Which changes make a photonic-crystal modulator steeper, and by how much?

I have a silicon photonic-crystal cavity side-coupled to a waveguide, with a resonance at 1550 nm and a loaded Q of 3000. I modulate by shifting the resonance against a fixed laser. For ring modulators I know the rule of biasing at the steepest point of the notch. Where is that point for my cavity, and what happens to the modulation if I

(1) double Q at the same notch depth,
(2) raise Q by halving the coupling to the waveguide,
(3) double the internal loss,
(4) let the temperature drift by 1 K, or
(5) drive at 50 GHz?

I would like to be able to guess each answer before computing it.

Answer

The steepest static slope is proportional to notch depth times Q, so the first three guesses come down to following that product. The fourth follows from the shape of the maximum, and the fifth from the decay rate of the cavity field.

Model and best bias

Take one cavity mode with a linear optical response, coupled equally to both directions of a lossless waveguide. Its amplitude decays at the rate γ = γi + γe, where γi is internal loss and γe is leakage into the waveguide. The loaded and intrinsic quality factors are Q = ω₀/(2γ) and Qi = ω₀/(2γi). Drive and temperature move the resonance ω₀ and leave both rates unchanged. The drive is treated to first order in its swing.

For a laser field proportional to exp(−iωt) and a detuning Δ = ω₀ − ω, temporal coupled-mode theory gives

db/dt = −(γ + iΔ)b + γe,   T = |1 − b|².

Here T is the power transmission, and b is the mode amplitude, scaled so that 1 − b is the transmitted field for unit input. The steady state b₀ = γe/(γ + iΔ) gives a Lorentzian notch:

T = 1 − A/(1 + x²),   x = Δ/γ,
A = 1 − r²,   r = γi/γ = Q/Qi.

Let δ be the laser wavelength minus the resonance wavelength λ₀. To first order in δ/λ₀, x = 2δ/W, where W = λ₀/Q is the full width at half depth. Shifting the resonance then changes the transmission at the rate

∂T/∂λ₀ = −(4AQ/λ₀) · x/(1 + x²)².

Put the laser on the long-wavelength side, x > 0, so that a red shift of the resonance lowers T. Call the magnitude of this slope S. The derivative of x/(1 + x²)² is (1 − 3x²)/(1 + x²)³, which changes from positive to negative at x = 1/√3. The best bias and steepest slope are therefore

δ* = W/(2√3),   S* = (3√3/4)AQ/λ₀,

and the transmission there is 1 − (3/4)A. This step uses nothing beyond the Lorentzian shape, so it holds for a ring with such a notch as well as for your cavity.

At another bias, δ = kδ*, the slope is

S = S* h(k),   h(k) = 16k/(3 + k²)².

For numbers I assume Qi = 6000 and a thermal shift of κ = 0.08 nm/K; results that depend on them belong to this model. Then γi = γe, r = 1/2 and A = 3/4. The notch is 0.517 nm wide, the best bias is 0.149 nm, the transmission there is 0.438, and S* = 1.89 per nm.

1. Double Q at the same depth

Guess: halving both rates leaves A unchanged and compresses the notch to half its width. The slope doubles if the laser follows the steepest point inward. A laser left in place ends up on the outer flank and loses part of that gain.

Calculation: the new best bias is 0.0746 nm, with S* = 3.77 per nm. The unmoved laser has k = 2, so its slope changes by the factor 2h(2) = 64/49. That is a gain of 31% instead of a doubling.

2. Halve the coupling

Guess: weaker coupling narrows the notch but makes it shallower. At fixed Qi,

S* ∝ r(1 − r²),

which peaks at r = 1/√3, where A = 2/3. Halving γe takes r from 1/2 to 2/3, across the peak and slightly farther from it than the starting point. Expect a small loss, although Q rises.

Calculation: Q becomes 4000 and A becomes 5/9. The steepest slope changes by the factor (4/3)(20/27) = 80/81, a loss of 1.2%. With the laser unmoved, k = 4/3 and the loss is 7.7%.

The best coupling for this Qi gives Q = Qi/√3 = 3464, and it improves S* by 2.6%. No adjustment of the coupling can gain more than that.

3. Double the internal loss

Guess: the notch becomes both wider and shallower, so the slope falls. The ratio γi/γe is now 2, as in case 2, but both rates are twice as large as there. Expect half the slope of case 2, and so about half the original.

Calculation: Q = 2000 and A = 5/9, giving the factor (2/3)(20/27) = 40/81. The steepest slope is 0.931 per nm, at a bias of 0.224 nm. With the laser unmoved, k = 2/3 and 44% of the original slope remains.

If this loss is the price of a more efficient tuning element, the resonance shift per volt must grow by more than a factor of 2.02 for the static slope per volt to improve at the new best bias.

The static slope S is plotted below against the bias δ for the original cavity (Q = 3000, Qi = 6000) and for cases 1 to 3, all with λ₀ = 1550 nm. Doubling Q at the same depth doubles the peak, halving the coupling moves it inward at almost the same height, and doubling the internal loss moves it outward and roughly halves it. The vertical line at δ = 0.149 nm shows what an unmoved laser gets: it meets the curve of case 1 well down its outer flank, where only 31% of gain is left.

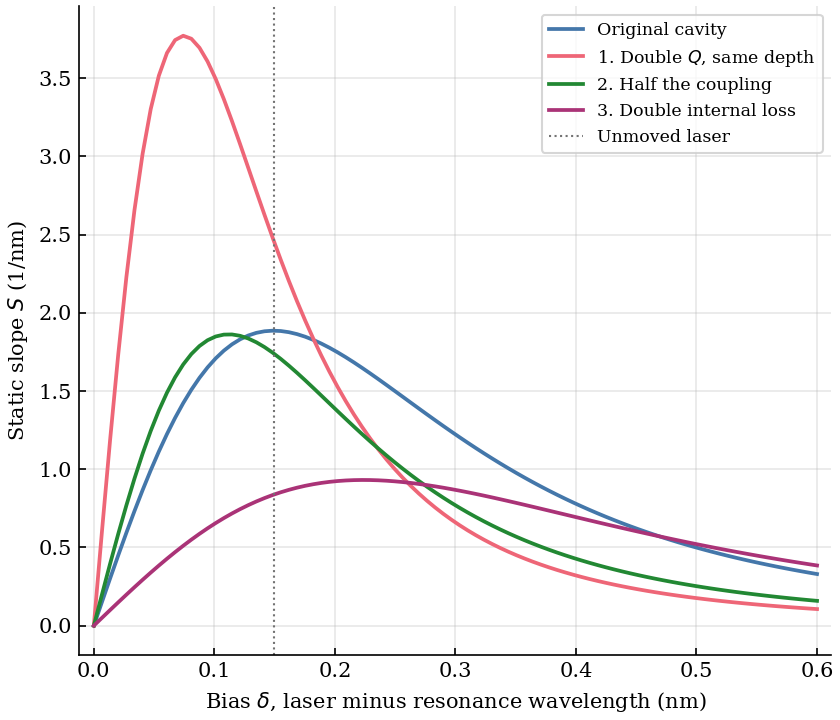

4. Let the temperature drift

Guess: the bias sits at a maximum of the slope, so drift in either direction reduces it. Warming by θ moves the resonance toward the laser and gives k = 1 − κθ/δ*. Expanding about k = 1,

h = 1 − (3/4)(k − 1)² + (1/2)(k − 1)³ + …

A drift of 1 K changes k by 0.536, so the quadratic term predicts a loss of about 22%. The cubic term makes warming worse than cooling.

Calculation: the full h(k) gives a loss of 28% for warming and 14% for cooling. The mean transmission moves from 0.438 to 0.300 and 0.580, respectively.

At θ = δ*/κ = 1.86 K the resonance reaches the laser and the slope vanishes. Further warming inverts the modulation. Since δ* ∝ 1/Q, the doubled slope of case 1 comes with half this temperature margin.

5. Drive fast

Guess: the field relaxes at the rate γ, and γ/2π = 32.2 GHz. A drive at 50 GHz is faster than that, so the response should fall below its static value. For an angular drive frequency Ω ≫ γ, a detuning swing ε modulates the phase of b by ε/Ω, whatever Q is. Expect a response falling as 1/Ω, and little benefit from doubling Q.

Calculation: replace Δ by Δ + ε cos Ωt and write b = b₀ + b₁. To first order,

db₁/dt = −(γ + iΔ)b₁ − i b₀ ε cos Ωt,

and T changes by −2 Re[(1 − b₀) b̄₁], where the bar means complex conjugation. Solving for the two frequency components of b₁ gives this change as Re[εH exp(iΩt)], with

H = 2γeΔ(p + γ + γi) / {(γ² + Δ²)[(p + γ)² + Δ²]},   p = iΩ.

At p = 0 this is the static slope ∂T/∂Δ. For r = 1/2 and the best static bias, the relative response M = |H(p)/H(0)| obeys

M² = (1 + 4w²/9)/(1 + 3w²/4 + 9w⁴/16),   w = Ω/γ.

Thus M < 1 at every nonzero frequency, and M approaches 8/(9w) for large w, as guessed. Your drive has w = 1.55. The limiting form estimates M as 0.573 and the full expression gives 0.584, an effective slope of 1.10 per nm.

The re-biased cavity of case 1 has twice the static slope but also twice the w, so M = 0.296 and its effective slope is 1.12 per nm. Doubling Q therefore gains 1.2% at 50 GHz.

The best bias also depends on speed. For Ω much larger than both γ and Δ, |H| becomes 2(1 − r)x/[Ω(1 + x²)], which peaks at x = 1. Among biases with Δ ≪ Ω, the best one therefore tends to W/2 in the fast limit, compared with W/(2√3) in the static limit.